## The exponent and the p content of a Cartesian f orbital, inferred from its moments

### The problem

In the fluorite structure of CeO$_2$ each cerium atom lies at the centre of a cube of oxygen atoms. Put the origin at a cerium nucleus and the axes along the cube edges. We use atomic units: lengths are in bohr ($a_0$), energies are in hartree ($E_h$), and the kinetic energy operator is $-\tfrac12\nabla^2$.

The model assumed for the 4f shell is one set of ten Cartesian Gaussians $x^iy^jz^k e^{-ar^2}$, with $i+j+k=3$ and a common exponent $a>0$. The orbital $\psi$ to be studied is a real, normalised combination of them that transforms like $z$ under the point group $O_h$ of the cube. It is therefore odd in $z$, even in $x$ and in $y$, and symmetric under exchange of $x$ and $y$. These conditions leave two polynomials, $z^3$ and $z(x^2+y^2)$.

The following values stand for the output of a calculation on this orbital. They are made for the exercise and rounded as data are. Their errors are taken to be independent standard deviations.

| Quantity | Value | Error |
|---|---|---|
| $Z=\langle z^2\rangle$, in $a_0^2$ | 0.834 | 0.008 |
| $X=\langle x^2\rangle=\langle y^2\rangle$, in $a_0^2$ | 0.286 | 0.004 |
| Kinetic energy $T$, in $E_h$ | 7.15 | 0.08 |
| Ratio $\kappa$ of the listed coefficients of the $x^2z$ and $z^3$ components | −0.57 | 0.01 |

The convention behind the listed coefficients is not given. In convention I each Cartesian component is normalised separately. In convention II all ten carry the constant that normalises the $z^3$ component.

The task is to find the exponent $a$, the weight $w$ of angular momentum 1 in this nominal f orbital, and the convention, together with the errors of $a$ and $w$.

### Normalisation and overlap

Differentiating the Gaussian integral $n$ times with respect to $a$ gives

$$
\int_{-\infty}^{\infty}x^{2n}e^{-2ax^2}\,dx=\frac{(2n-1)!!}{(4a)^n}\sqrt{\frac{\pi}{2a}},\qquad (-1)!!=1, \tag{1}
$$

and the integrals of odd powers vanish. Write $g_{ijk}=N_{ijk}\,x^iy^jz^ke^{-ar^2}$ with $l=i+j+k$ and $N_{ijk}>0$. The integral of $g_{ijk}^2$ is a product of three integrals of type (1), and it equals one when

$$
N_{ijk}^2=\left(\frac{2a}{\pi}\right)^{3/2}\frac{(4a)^l}{(2i-1)!!\,(2j-1)!!\,(2k-1)!!}. \tag{2}
$$

The constant thus depends on how $l$ is shared among the axes. Call the denominator $D_{ijk}$. Since $D_{003}=15$ and $D_{201}=3$, we have $N_{201}=\sqrt5\,N_{003}$, and this factor separates the two conventions.

For two components with the same $l$ and $a$, the exponent cancels from the overlap:

$$
\langle g_{ijk}|g_{i'j'k'}\rangle=\frac{(i+i'-1)!!\,(j+j'-1)!!\,(k+k'-1)!!}{\sqrt{D_{ijk}D_{i'j'k'}}}, \tag{3}
$$

provided that the three sums $i+i'$, $j+j'$ and $k+k'$ are even. Otherwise the overlap is zero. The normalised $xx$ and $yy$ functions of a d shell overlap by $1/3$. For the three f components present in $\psi$,

$$
\langle g_{003}|g_{201}\rangle=\langle g_{003}|g_{021}\rangle=\frac1{\sqrt5},\qquad \langle g_{201}|g_{021}\rangle=\frac13. \tag{4}
$$

### The angular momenta in a Cartesian shell

Let $V_l$ be the space of homogeneous polynomials of degree $l$. Counting the triples $(i,j,k)$ gives it the dimension $(l+1)(l+2)/2$. Let $H_l$ be the subspace of harmonic polynomials, those with $\nabla^2h=0$. For $h$ in $H_L$, Euler's relation $\mathbf r\cdot\nabla h=Lh$ gives

$$
\nabla^2\left(r^{2s}h\right)=2s\,(2s+2L+1)\,r^{2s-2}h. \tag{5}
$$

We show by induction that

$$
V_l=H_l\oplus r^2H_{l-2}\oplus r^4H_{l-4}\oplus\cdots. \tag{6}
$$

For $l=0$ and $l=1$ every polynomial is harmonic. Suppose that (6) holds for $V_{l-2}$. The factor in (5) is nonzero for $s\ge1$, so $\nabla^2$ maps $r^2V_{l-2}$ one-to-one onto $V_{l-2}$. For any polynomial in $V_l$ there is then a unique member of $r^2V_{l-2}$ with the same Laplacian, and the difference of the two is harmonic. Hence $V_l=H_l\oplus r^2V_{l-2}$, which proves (6). Subtracting dimensions gives $\dim H_l=2l+1$.

A polynomial in $H_L$ is $r^L$ times a spherical harmonic of angular momentum $L$. The shell therefore contains the mutually orthogonal angular momenta $L=l-2s$, each with the same radial factor $r^le^{-ar^2}$. The terms with $s\ge1$ are called contaminants. With the number of functions written in front of each letter,

$$
6\mathrm d=5\mathrm d+1\mathrm s,\qquad 10\mathrm f=7\mathrm f+3\mathrm p,\qquad 15\mathrm g=9\mathrm g+5\mathrm d+1\mathrm s.
$$

In the d shell the overlap $1/3$ makes the normalised contaminant $(g_{200}+g_{020}+g_{002})/\sqrt5$. Its overlap with $g_{002}$ is $\sqrt5/3$, so a normalised $zz$ function has s weight $5/9$.

In the f shell the polynomials allowed in $\psi$ combine into the harmonic $z(5z^2-3r^2)$, with $L=3$, and the contaminant $zr^2$, with $L=1$. Expressing them through (2) and normalising them with (4) gives

$$
\phi_f=g_{003}-\frac{3}{2\sqrt5}\,(g_{201}+g_{021}),\qquad
\phi_p=\sqrt{\frac37}\left[g_{003}+\frac{1}{\sqrt5}\,(g_{201}+g_{021})\right]. \tag{7}
$$

Solving for the $z^3$ component yields $g_{003}=\tfrac25\phi_f+\tfrac{\sqrt{21}}5\phi_p$, which has p weight $21/25$.

Both functions in (7) transform like $z$, so the cubic symmetry places no condition on their ratio. The general orbital of the model is

$$
\psi=\cos\chi\,\phi_f+\sin\chi\,\phi_p,\qquad w=\sin^2\chi. \tag{8}
$$

The mixing angle $\chi$ is defined modulo $\pi$, because the overall sign of $\psi$ enters none of the data.

### From the parameters to the data

**Size.** With $\mu=z/r$ and the Legendre polynomials $P_L$, the orbital is a product of a radial and an angular factor:

$$
\psi\propto r^3e^{-ar^2}\left[\cos\chi\,\sqrt{\tfrac72}\,P_3(\mu)+\sin\chi\,\sqrt{\tfrac32}\,P_1(\mu)\right].
$$

The square of the bracket integrates to one over $-1\le\mu\le1$. The radial probability density is proportional to $r^8e^{-2ar^2}$ whatever the value of $\chi$, and ratios of the integrals (1) give

$$
M\equiv Z+2X=\langle r^2\rangle=\frac{9}{4a},\qquad \langle r^{-2}\rangle=\frac{4a}{7}. \tag{9}
$$

**Shape.** Since $r^2P_2(\mu)=z^2-\tfrac12(x^2+y^2)$ and $\psi$ is a product, the anisotropy $q=(Z-X)/M$ equals $\langle P_2\rangle$ and is independent of $a$. Integrating the polynomials in $\mu$ gives the matrix elements of $P_2$: $4/15$ for $\phi_f$, $2/5$ for $\phi_p$, and $3\sqrt{21}/35$ between the two. Therefore

$$
q=\frac13-\frac1{15}\cos2\chi+\frac{3\sqrt{21}}{35}\sin2\chi=\frac13+A\sin(2\chi-\eta), \tag{10}
$$

where $A=\sqrt{10/63}$ and $\eta=\arctan(\sqrt{21}/27)$.

**Kinetic energy.** The Laplacian does not couple different $L$. The radial factor has the logarithmic derivative $3/r-2ar$, so integration by parts and (9) give, for angular momentum $L$,

$$
T_L=\frac12\left\langle\left(\frac3r-2ar\right)^2+\frac{L(L+1)}{r^2}\right\rangle=\frac{15+4L(L+1)}{14}\,a.
$$

Weighting $T_3=9a/2$ by $1-w$ and $T_1=23a/14$ by $w$ gives

$$
T=a\left(\frac92-\frac{20}{7}\,w\right). \tag{11}
$$

**Coefficients.** Inserting (7) in (8) gives $\psi=c_1g_{003}+c_2(g_{201}+g_{021})$, with

$$
c_1=\cos\chi+\sqrt{\tfrac37}\,\sin\chi,\qquad
c_2=\frac1{\sqrt5}\left(-\tfrac32\cos\chi+\sqrt{\tfrac37}\,\sin\chi\right). \tag{12}
$$

The polynomial in $\psi$ is then proportional to $z^3+t\,z(x^2+y^2)$, where $t=\sqrt5\,c_2/c_1$. Convention I lists the ratio $\kappa=t/\sqrt5$, and convention II lists $\kappa=t$.

### Inversion of the second moments

Equations (9) and (10) separate the two unknowns. The size gives

$$
a=\frac{9}{4M}.
$$

The shape gives $\sin(2\chi-\eta)=u$, where $u=(q-\tfrac13)/A$. Data with $|u|>1$ fit no orbital of the model. For $|u|<1$ there are two roots,

$$
\chi_+=\tfrac12(\eta+\arcsin u),\qquad \chi_-=\tfrac12(\eta+\pi-\arcsin u), \tag{13}
$$

labelled by the sign of $\cos(2\chi-\eta)$.

The data give $M=$ 1.406 $a_0^2$, $q=$ 0.3898 and $u=$ 0.1416. The exponent is $a=$ 1.600 $a_0^{-2}$. The roots are $\chi_+=$ 0.155 rad and $\chi_-=$ 1.584 rad, with p weights 0.0239 and 0.9998. An orbital that is mostly f and one that is almost purely p thus reproduce the same second moments. The kinetic energy can decide between them once the errors are known.

The horizontal line of the data, $q=$ 0.3898, cuts the model curve twice, once near the pure f orbital at $\chi=0$ and once near the pure p orbital at $\chi=\pi/2$. The curve is the anisotropy (10), which is the same for every $a$, plotted over one period of $\chi$. Its steep slope at both roots comes from the f–p cross term: the second curve omits that term, stays between $4/15$ and $2/5$, and is flat at the two pure orbitals.

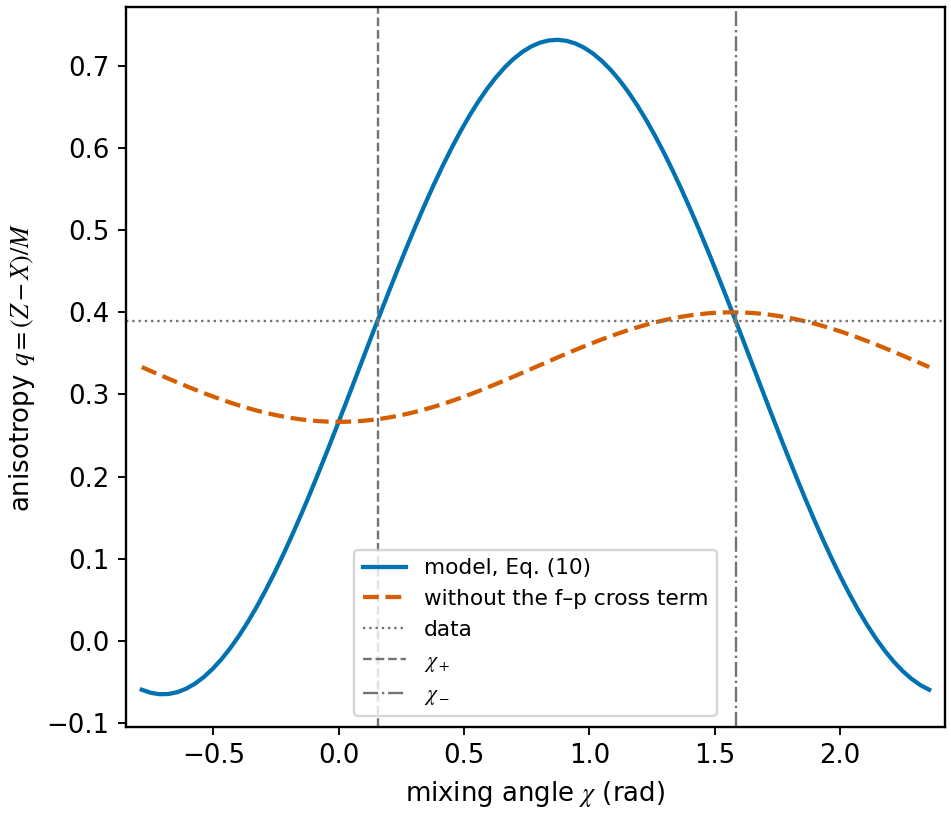

### How the errors carry through

We work to first order in the errors, write $\delta$ for a small change, and write $\sigma$ for a standard deviation. From the definitions of $M$ and $q$,

$$
\delta M=\delta Z+2\,\delta X,\qquad \delta q=\frac{3\,(X\,\delta Z-Z\,\delta X)}{M^2}.
$$

The errors of $Z$ and $X$ are independent, so

$$
\sigma_M^2=\sigma_Z^2+4\sigma_X^2,\qquad
\sigma_q^2=\frac{9\,(X^2\sigma_Z^2+Z^2\sigma_X^2)}{M^4},\qquad
\operatorname{cov}(M,q)=\frac{3\,(X\sigma_Z^2-2Z\sigma_X^2)}{M^2}.
$$

Differentiating (9) and (10) gives $\delta a/a=-\delta M/M$ and $\delta\chi_\pm=\pm\,\delta q/(2A\sqrt{1-u^2})$. Hence

$$
\sigma_a=a\,\frac{\sigma_M}{M},\qquad
\sigma_\chi=\frac{\sigma_q}{2A\sqrt{1-u^2}},\qquad
\sigma_w=|\sin2\chi|\,\sigma_\chi. \tag{14}
$$

The factor that converts $\sigma_q$ into $\sigma_\chi$ diverges as $|u|\to1$, where the two roots merge. For the present data it is 1.27. With $\sigma_M=$ 0.0113 $a_0^2$ and $\sigma_q=$ 0.0061 we obtain $\sigma_a=$ 0.013 $a_0^{-2}$ and $\sigma_\chi=$ 0.0078 rad.

The two estimates come from the same pair of data and are correlated. Their correlation coefficient is

$$
\rho_\pm=\mp\frac{\operatorname{cov}(M,q)}{\sigma_M\sigma_q},
$$

which gives $\rho_+=$ 0.18. This correlation enters the error of the kinetic energy $T_\pm$ that each root predicts. By (11),

$$
\delta T_\pm=\frac{T_\pm}{a}\,\delta a-K_\pm\,\delta\chi_\pm,\qquad K_\pm=\frac{20}{7}\,a\sin2\chi_\pm,
$$

and therefore

$$
\sigma_{T_\pm}^2=\left(\frac{T_\pm\sigma_a}{a}\right)^2+(K_\pm\sigma_\chi)^2-2\rho_\pm\,\frac{T_\pm\sigma_a}{a}\,K_\pm\sigma_\chi. \tag{15}
$$

For the coefficient ratio, differentiating $t=\sqrt5\,c_2/c_1$ with (12) gives

$$
\sigma_t=\frac52\sqrt{\frac37}\,\frac{\sigma_\chi}{c_1^2}. \tag{16}
$$

### Choosing the root and the convention

Neither $T$ nor $\kappa$ was used in the inversion, so each is independent of its prediction. Define the residual as the datum minus the prediction, divided by the square root of the sum of their variances. Equations (11) and (15) give:

| Root | Predicted $T$, in $E_h$ | Residual |
|---|---|---|
| $\chi_+$ | 7.092 ± 0.056 | 0.6 |
| $\chi_-$ | 2.630 ± 0.021 | 54.6 |

The root $\chi_+$ agrees with the kinetic energy within one standard deviation. The root $\chi_-$ misses it by more than ten and is rejected.

At $\chi_+$ the coefficients (12) are $c_1=$ 1.089 and $c_2=$ -0.618. With (16) they predict:

| Convention | Predicted $\kappa$ | Residual |
|---|---|---|
| I | -0.567 ± 0.005 | -0.3 |
| II | -1.268 ± 0.011 | 47.6 |

Convention I agrees within one standard deviation, and convention II misses by more than ten. The listed coefficients belong to separately normalised components.

The effect of the wrong choice follows from solving (12) for the angle:

$$
\tan\chi=\sqrt{\frac73}\;\frac{3+2t}{2\,(1-t)}.
$$

A pure f orbital has $t=-3/2$. Reading the listed ratio in convention II, that is, setting $t=\kappa$, would give a p weight of 0.45, more than ten times the weight at $\chi_+$. The excess comes from omitting the factor $\sqrt5$ required by (2).

### The weight from the kinetic energy

Multiplying (11) by (9) eliminates the exponent and gives a second estimate of the weight, free of the ambiguity of the roots:

$$
w_T=\frac7{45}\left(\frac{81}{8}-TM\right),\qquad
\sigma_{w_T}=\frac7{45}\sqrt{M^2\sigma_T^2+T^2\sigma_M^2}. \tag{17}
$$

The data give $w_T=$ 0.011 ± 0.022. This lies within its own error both of zero and of the weight at $\chi_+$, and its error is more than five times the $\sigma_w$ of (14) at that root.

The difference follows from the forward relations. The anisotropy (10) contains an f–p cross term and changes in first order in $\chi$, so the error $\sigma_w=2\sqrt{w(1-w)}\,\sigma_\chi$ decreases as $w$ becomes small. The kinetic energy (11) has no cross term and changes in second order, and the error in (17) stays finite as $w\to0$. With these data the kinetic energy selects the root, and the anisotropy fixes the weight.

### The inferred orbital

For one real Cartesian f shell with a single exponent, and with independent errors propagated to first order, the parameters are

- $a=$ 1.600 ± 0.013 $a_0^{-2}$,
- $\chi=$ 0.155 ± 0.008 rad,
- $w=$ 0.0239 ± 0.0024.

They are parameters of the model orbital, fitted to the exercise data. The p weight exceeds five times its error, so the data are inconsistent with an orbital built from the seven pure f functions of the shell.

The root-mean-square radius of this orbital is $\sqrt M=$ 0.627 ± 0.003 Å. The lattice constant of CeO$_2$ is $a_{\mathrm{lat}}=$ 5.411 Å (compiled value, Stimac 2024), which puts the oxygen atoms at $\sqrt3\,a_{\mathrm{lat}}/4=$ 2.343 Å from the cerium nucleus. The radius of the model orbital is 0.268 of that distance. Projecting out the contaminant and renormalising would leave this radius unchanged, by (9), and would lower the anisotropy from 0.390 to $4/15$, by (10).